Exchange couples pairs of sites through the square of $P_{ij}$, the density-matrix element that says how strongly the occupied orbitals link sites $i$ and $j$. In a model square lattice of 16 × 16 sites, half filled, with hopping of 1 eV and site energies alternating like a chessboard, one can add a central site's exchange partners shell by shell. The gap is the difference between the two site energies. How much of the link between sites of the same colour survives when that gap nearly closes?

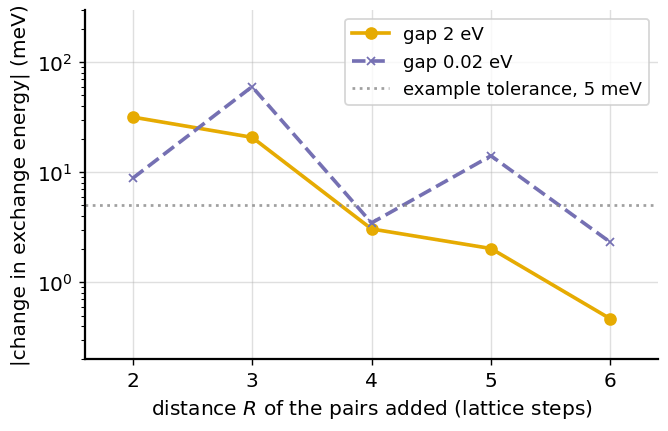

Same-colour partners sit at even $R$. At $R=2$, I read $32\pm2$ meV on the solid curve and $9\pm0.5$ meV on the dashed one. The Coulomb weights are the same for both gaps, so the square root of the energy ratio compares the typical (weighted root-mean-square) size of $P_{ij}$:

$$\frac{P_{\text{wide}}}{P_{\text{narrow}}}=\sqrt{\frac{32}{9}}\approx1.9\pm0.1 .$$

The gap shrank a hundredfold, the link only about twofold. Now repeat the step at $R=4$ and note on which side of 1 the ratio falls.

Two sources could sustain these links. With $\Delta$ for half the gap, a state of hopping energy $\varepsilon$ enters the same-colour elements with weight

$$\frac{\Delta}{\sqrt{\varepsilon^2+\Delta^2}} .$$

- **Ordinary states**, $\varepsilon\neq0$. Their weight fades with the gap, but contributions of opposite sign may have cancelled at the wide gap, so the total could fall more slowly than its parts.
- **Zero-energy states**, $\varepsilon=0$. Their weight is 1 at any nonzero gap. This open lattice has 16 of them.

The two curves alone don't separate these shares. A third run would: keep the lattice and reduce the gap tenfold again, to 0.002 eV. The smallest nonzero $|\varepsilon|$ is about 0.1 eV, far above $\Delta$ in both narrow-gap runs, so every ordinary weight is now proportional to $\Delta$. Cancellation can no longer disguise the scaling, because all ordinary contributions shrink together.

The predictions for $R=2$ are then:

| Source of the link | Factor in $P_{ij}$ | Expected energy |
|---|---:|---:|
| ordinary states only | 1/10 | $0.090\pm0.005$ meV |
| zero-energy states only | 1 | $9\pm0.5$ meV |

The first outcome would drop off the bottom of the present axis; the second would leave the point where it is. A value in between would show that both sources contribute.

The dashed peak at $R=3$ serves as a control. Opposite-colour elements carry the weight $\varepsilon/\sqrt{\varepsilon^2+\Delta^2}$, already close to $\pm1$ for every ordinary state and zero for the others. That peak should therefore stay put in either case. If it moves, suspect the run before interpreting $R=2$.